A resonance is a solution of the Schrödinger equation that is purely outgoing far from the scatterer. With the time factor exp(−iEt/ħ) its energy is written E₀ = E_r − iΓ/2, with Γ > 0, so that the probability density at a fixed point decays with the lifetime ħ/Γ. A complex absorbing potential replaces the outgoing condition by a non-Hermitian term in the Hamiltonian:

H(η) = H − iηW,  η ≥ 0.  (1)

Here H is a real symmetric matrix, W is a real symmetric, dimensionless matrix with no negative eigenvalue, and the strength η is an energy. The eigenvalue of H(η) that approximates E₀ is called E(η). A prime on E means a derivative with respect to η, and a prime on any other function means a derivative with respect to its own argument.

Problem 1. The slope of the eigenvalue

Let H(η) be a finite matrix and E(η) a simple eigenvalue with eigenvector ψ. Express dE/dη through ψ. Then find what happens to Im E and to ηE′ as η → 0, taking the eigenvalue to be simple at η = 0 as well.

Solution. The matrix H(η) equals its transpose. Transposing H(η)ψ = Eψ therefore gives ψᵀH(η) = Eψᵀ, so the left eigenvector is ψᵀ, without complex conjugation. The matching product is

(φ|ψ) = Σ_j φ_j ψ_j.

The left and right eigenvectors of a simple eigenvalue have a nonzero product, so we may normalise to (ψ|ψ) = 1. Differentiating the eigenvalue equation gives

−iWψ + H(η) dψ/dη = E′ψ + E dψ/dη.

On multiplying from the left by ψᵀ, the two terms with dψ/dη cancel, and

dE/dη = −i(ψ|W|ψ).  (2)

The number (ψ|W|ψ) is complex in general, so η moves both the position and the width.

Multiplying the eigenvalue equation by the conjugate transpose ψ† instead, and taking the imaginary part, gives

Im E = −η ψ†Wψ/ψ†ψ.  (3)

The quotient lies between zero and the largest eigenvalue of W. Hence Im E → 0 as η → 0: in a fixed finite basis, switching off the absorber gives a real eigenvalue of H and loses the width. In the same limit ψ becomes real and (ψ|W|ψ) stays bounded, so ηE′ → 0.

Problem 2. Resonance and eigenvalue on a grid

A particle of mass m moves on the points x_j = jΔ, j = 1, 2, …, with a wall ψ₀ = 0 and

(Hψ)_j = J(2ψ_j − ψ_(j+1) − ψ_(j−1)) + V_j ψ_j,  J = ħ²/(2mΔ²).  (4)

The real potential V_j vanishes for j > n. The absorber is diagonal, with W_j = 0 for j ≤ n and W_j = 1 for j > n. The basis is truncated after M absorbing points by a second wall, ψ_(n+M+1) = 0. For 0 < Re E < 4J, find the equation for the resonance E₀ of the unbounded grid without absorber, and the equation for E(η) on the truncated grid. The spacing Δ is fixed, and all errors are measured from this E₀.

Solution. The absorber does not enter the equations for j ≤ n. Starting from ψ₀ = 0 and ψ₁ = 1, they give ψ₂, …, ψ_(n+1) as polynomials in E. We take ψ_n ≠ 0 at the energies considered. The whole inner region is then represented by the ratio

ρ(E) = ψ_(n+1)/ψ_n,

which has no explicit dependence on η.

For j > n the equations contain E and η in the combination u = E + iη. Their solutions, which extend inward to j = n, are combinations of z^j and z^(−j), where

u = 2J(1 − cos q),  0 < Re q < π,  z(u) = exp(iq).  (5)

Since Im u = 2J sin(Re q) sinh(Im q), the signs of Im q and Im u agree. For real q the group velocity 2JΔ sin q/ħ is positive, so z^j is the outgoing wave.

The resonance has η = 0 and is purely outgoing. Equating the inner and outer values of ψ_(n+1)/ψ_n gives

ρ(E₀) = z(E₀).  (6)

We write k = q(E₀). Because Im E₀ < 0, also Im k < 0, and the resonance function grows with distance.

On the truncated grid the outer solution must vanish at the second wall, so it is proportional to sin[(n + M + 1 − j)q]. The matching condition becomes

ρ(E) = g(E + iη),  g(u) = sin(Mq)/sin[(M + 1)q].  (7)

Problem 3. The error caused by the absorber

Let M → ∞. Assume that E₀ is a simple root of (6), that is, ρ′ ≠ z′ at E₀. Show that the eigenvalue has an expansion

E_∞(η) = E₀ + aη + bη² + …,  (8)

find a and b, and check the slope against (2).

Solution. In terms of z,

g = z(1 − z^(2M))/(1 − z^(2M+2)).  (9)

If Im u > 0, then |z| < 1 and g → z as M → ∞. Equation (7) turns into

ρ(E) = z(E + iη).  (10)

At η = 0 this is (6). Both sides are analytic near that point and ρ′ ≠ z′, so the implicit function theorem gives an analytic solution E_∞(η) with E_∞(0) = E₀. This proves (8), and from here on η is taken inside the circle of convergence of that series. Where η > −Im E_∞, the outer wave decays and E_∞ is an eigenvalue with a square-summable eigenvector. At smaller η the function E_∞ is the analytic continuation of that eigenvalue.

Equations (7) and (10) both have the form ρ(E) = G(E + iη), with G = g or G = z. One differentiation gives ρ′E′ = G′(E′ + i), and a second gives ρ″E′² + ρ′E″ = G″(E′ + i)² + G′E″. Thus

E′ = iG′/(ρ′ − G′),  E″ = [G″(E′ + i)² − ρ″E′²]/(ρ′ − G′).  (11)

From (5), dq/du = 1/(2J sin q), and therefore

z′ = iz/(2J sin q),  z″ = −i/(4J² sin³q).

With all functions taken at E₀, where q = k, the coefficients are

a = iz′/(ρ′ − z′),  b = [z″(a + i)² − ρ″a²]/[2(ρ′ − z′)].  (12)

Since z′ ≠ 0, the linear error aη does not vanish.

To check (2) we need the sums of ψ_j² over the two regions. Outside, ψ_(n+l) = ψ_n z^l, and the geometric series gives

Σ_(j>n) ψ_j² = ψ_n² z²/(1 − z²) = Jz′ψ_n².

Inside, let χ_j = ∂ψ_j/∂E. Differentiate the equation for site j with respect to E, multiply by ψ_j, and subtract χ_j times the original equation. The result is

ψ_j² = −J(C_j − C_(j−1)),  C_j = ψ_j χ_(j+1) − χ_j ψ_(j+1).

The sum over j telescopes. With C₀ = 0 and C_n = ψ_n²ρ′ it gives

Σ_(j≤n) ψ_j² = −Jρ′ψ_n².

For the normalised vector, (ψ|W|ψ) is the outer sum divided by the total, which is z′/(z′ − ρ′). Multiplication by −i reproduces E′ in (11). The coefficient a is thus −i(ψ|W|ψ), continued to η = 0 after the limit M → ∞ has been taken.

Problem 4. The error caused by truncation

For finite M write E(η) = E_∞(η) + δ(η). Find δ to first order in Z = exp[2i(M + 1)q], assuming |Z| ≪ 1 and (M + 1)|δ| ≪ J|sin q|, and show that it grows as η falls.

Solution. Subtracting z from (9) and using z − 1/z = 2i sin q gives

g − z = 2i sin q · Z/(1 − Z).

Apart from the change of sign at the wall, Z is the factor that a wave acquires on its way from site n to the second wall and back. Insert E = E_∞ + δ in (7) and use (10). The shift δ changes ln Z by i(M + 1)δ/(J sin q), which is small by the second assumption, so Z may be taken at E_∞. To first order in Z, (ρ′ − z′)δ = g − z, so

δ = 2i sin q · Z/(ρ′ − z′),  (13)

with the right side evaluated at E_∞(η).

To display the dependence on η we add three premises. The slope is small, |a| ≪ 1, so that u ≈ E₀ + iη. The resonance is narrow, |Im k| ≪ sin k_r, where k_r = Re k. Finally, η is small enough for the prefactor of Z to be taken at η = 0 and for the exponent of Z to be linearised in η. Then q ≈ k + iη/(2J sin k_r), and

δ(η) ≈ B exp(−η/η_c),  (14)

B = 2i sin k · exp[2i(M + 1)k]/(ρ′ − z′),  η_c = J sin k_r/(M + 1),

where ρ′ and z′ are taken at E₀. The assumption on δ now reads |δ| ≪ η_c.

With the absorber length L = (M + 1)Δ and the velocity v = 2JΔ sin k_r/ħ, the scale is η_c = ħv/(2L). The exponential in (14) is therefore the damping exp(−ηt/ħ) of the amplitude during the round-trip time t = 2L/v. Lowering η reduces the absorber error aη, but it lets more of the wave return from the wall and so raises the truncation error.

Problem 5. The optimum strength

Keep the leading error of each kind:

E(η) = E₀ + aη + B exp(−η/η_c).  (15)

Define s = η/η_c and s₁ = ln[|B|/(|a|η_c)]. Assume s₁ > 2, and use (15) for s > 2, taking the premises of Problem 4 to hold in that range. Find the strength that minimises the sum of the moduli of the two errors. Then show that the indicator

f₁(η) = |η dE/dη| = η|(ψ|W|ψ)|,

which can be computed without knowing E₀, has a minimum near that strength.

Solution. By the triangle inequality,

|E − E₀| ≤ |a|η_c [s + exp(s₁ − s)].  (16)

The derivative of the bracket is 1 − exp(s₁ − s). The bound is therefore smallest at

η₁ = s₁η_c = η_c ln[|B|/(|a|η_c)],  (17)

where it equals |a|η_c(s₁ + 1).

Differentiating (15) removes the unknown constant E₀:

ηE′ = aη − sδ = aη(1 − w),  w = δ/(aη_c),  |w| = exp(s₁ − s).

Well above η₁ we have |w| ≪ 1, and f₁ measures the absorber error |a|η. Well below η₁ it measures the truncation error multiplied by s.

To locate the minimum for any phase of w, use dw/ds = −w:

d ln f₁/ds = 1/s + Re[w/(1 − w)] = 1/s − 1/2 + (1 − |w|²)/(2|1 − w|²).

For 2 < s < s₁ we have |w| > 1. The last term is negative, and so is 1/s − 1/2, so f₁ falls.

For s > s₁ we have |w| < 1, and |1 − w| ≤ 1 + |w| gives

d ln f₁/ds ≥ 1/s − |w|/(1 + |w|).

The right side is positive when (s − 1)|w| < 1. The product (s − 1)exp(s₁ − s) exceeds 1 at s₁ and decreases monotonically to zero. Hence f₁ rises for all s > s₊, where s₊ is the root above s₁ of

s₊ = s₁ + ln(s₊ − 1).  (18)

The minimum of f₁ in the range s > 2 thus lies between η₁ and η₊ = s₊η_c. It is at η₁ when w is real and positive, and at η₊ when w is real and negative. Since the bound (16) increases above s₁, the error at the minimum is at most |a|η_c[s₊ + 1/(s₊ − 1)].

This is the Riss–Meyer criterion: choose η at the local minimum of |η dE/dη| that separates the region dominated by truncation from the region dominated by the absorber. The zero of f₁ at η = 0, found in Problem 1, belongs to a real eigenvalue of the closed box and is excluded.

Problem 6. The first-order correction

Show that

Ẽ(η) = E − η dE/dη = E + iη(ψ|W|ψ)  (19)

has no error linear in η. Find its remaining error, keeping the terms of (8) through η² and using (14), and give a criterion for choosing η. Take b ≠ 0.

Solution. The second form of (19) follows from (2), so the correction is obtained from the eigenvector already at hand. The operation 1 − η d/dη multiplies a term proportional to η^l by 1 − l. It preserves E₀, removes aη and reverses the sign of bη². Acting on (14), it multiplies δ by 1 + s. Therefore

Ẽ − E₀ = −bη² + (1 + s)δ.  (20)

The absorber error is now quadratic, but the truncation error has been amplified. At η₁, where |δ| = |a|η_c, the amplified term has the modulus |a|η_c(s₁ + 1), which equals the whole bound (16) on the uncorrected error. To lower the bound, the correction must be applied at a strength above η₁.

The strength is chosen by applying the same criterion to Ẽ. From (19), dẼ/dη = −ηE″, so the new indicator is

f₂(η) = |η dẼ/dη| = |η²E″| = |2bη² + s²δ|.  (21)

Its first term rises with η, and its second falls for s > 2. Their moduli are equal at

η₂ = η_c ln[|B|/(2|b|η_c²)] = η₁ + η_c ln[|a|/(2|b|η_c)],  (22)

which exceeds η₁ when 2|b|η_c < |a|. The corrected eigenvalue is taken at the local minimum of f₂, again excluding η = 0. Where the terms in b dominate (20) and (21), its error is estimated by f₂/2.

Problem 7. An electron leaking out of a semiconductor well

An electron moves normal to the layers of a model semiconductor stack. A well lies between an impenetrable wall and a thin barrier, and behind the barrier is a field-free contact. The potential is zero in the well and in the contact. The assumed parameters of the model are an effective mass of 0.2 electron masses in all layers and a barrier height V_b = 1 eV.

The grid spacing is Δ = 0.25 nm. The well occupies p = 12 points and the barrier the next n_b = 6 points, so that n = p + n_b. The contact is represented by M = 300 absorbing points.

(a) Find the lowest resonance from (6).
(b) Find the strengths η₁, η₊ and η₂.
(c) Scan η from 5 to 30 meV in steps of 5 meV. Select the uncorrected and the corrected eigenvalue by their indicators, and compare them with (a).

Solution. (a) The energy scale of the grid is J = 3.048 eV. Define θ and κ by

E = 2J(1 − cos θ),  V_b − E = 2J(cosh κ − 1).

Up to a common factor, the inner solution is ψ_j = sin jθ for j ≤ p + 1. Its continuation through the barrier is

ψ_(p+l) = {sin[(p + 1)θ] sinh(lκ) − sin(pθ) sinh[(l − 1)κ]}/sinh κ,

for l = 0, …, n_b + 1. This expression solves the barrier equations and agrees with the well solution at l = 0 and l = 1. The values l = n_b and l = n_b + 1 give ψ_n and ψ_(n+1), and hence ρ(E).

For an infinitely thick barrier the solution would decay as exp(−lκ), which requires sin[(p + 1)θ] = exp(−κ) sin(pθ). The lowest root of this equation is 145.448 meV. Starting there, Newton's method applied to ψ_(n+1) − zψ_n = 0 gives the resonance

E_r = 145.3621 meV,  Γ = 0.1804 meV.

(b) Equations (12) and (14) give

|a| = 3.14 × 10⁻⁴,  |b| = 7.97 × 10⁻⁴ eV⁻¹,

|B| = 0.188 meV,  η_c = 2.20 meV.

The absorber length is L = 75.2 nm. The ratio |B|/η_c = 0.086 bounds |δ|/η_c in (14). This ratio, |a| and |Im k|/sin k_r = 3.14 × 10⁻⁴ are small compared with 1, and s₁ = 5.61 exceeds 2, as Problems 4 and 5 require. Equations (17), (18) and (22) then give

η₁ = 12.3 meV,  η₊ = 16.4 meV,  η₂ = 22.2 meV.

(c) At each strength we solve (7), written as ψ_(n+1) − gψ_n = 0, by Newton's method starting from E₀. The derivatives follow from (11) with G = g, so the scan does not use the approximation (14). The last four columns of the table are in percent of Γ.

η (meV)     f₁        |E − E₀|     f₂        |Ẽ − E₀|
5          30.6      11.6        86.1      42.2
10         5.82      1.74        23.7      6.11
15         2.77      2.54        5.41      0.784
20         3.30      3.39        1.26      0.0888
25         4.05      4.21        0.641      0.253
30         4.79      5.01        0.742      0.375

The smallest f₁ of the scan occurs at 15 meV, which lies between η₁ and η₊. There the uncorrected eigenvalue has

Re E = 145.3655 meV,  −2 Im E = 0.1742 meV.

The indicator estimates its error as 2.77 percent of Γ, and the true error is 2.54 percent.

In the two rows below η₁ the correction increases the error, because it amplifies the truncation term of (20). In the four rows above η₁ it reduces the error. The smallest f₂ occurs at 25 meV, the first scanned strength above η₂. There the corrected eigenvalue has

Re Ẽ = 145.3620 meV,  −2 Im Ẽ = 0.1795 meV.

The estimate f₂/2 is 0.321 percent of Γ, and the true error is 0.253 percent.

The true errors depend on the relative phase of the absorber and truncation terms, which enters (15) and (20) differently from the way it enters the indicators. A minimum of an indicator therefore need not be a minimum of the error, and in both cases the table shows a smaller true error one row above the selected one. The indicators supply a choice of η that needs no knowledge of E₀.

At which strengths does the correction pay off? For this well with M = 300, the curves show the uncorrected error |aη + bη² + δ| and the corrected error (20), both with δ from (14), and the points are the true errors from the table. The corrected error is the larger one at small η, drops below the uncorrected one near η₁ = 12.3 meV, and reaches a much deeper minimum somewhat below η₂ = 22.2 meV before the term bη² takes over.

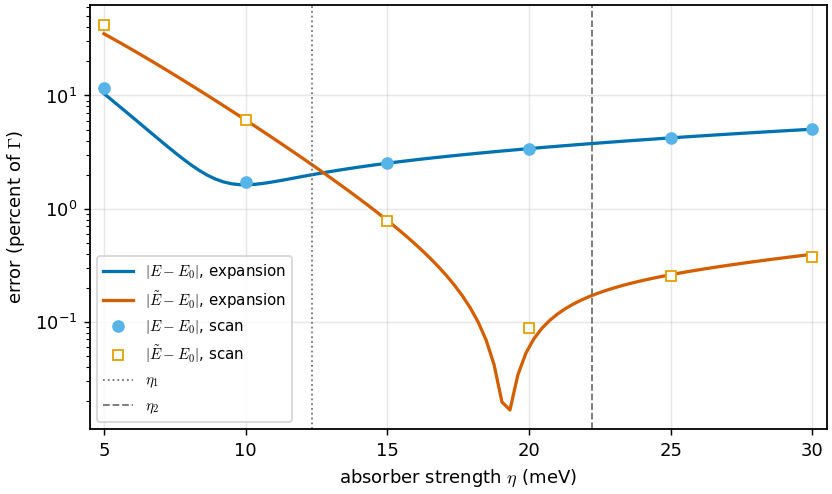

On the same grid, going from the selected uncorrected eigenvalue to the selected corrected one lowers the error of the complex energy by a factor of 10. The corrected width gives the electron in this model well a lifetime of 3.668 ps, against ħ/Γ = 3.649 ps from the outgoing-wave condition.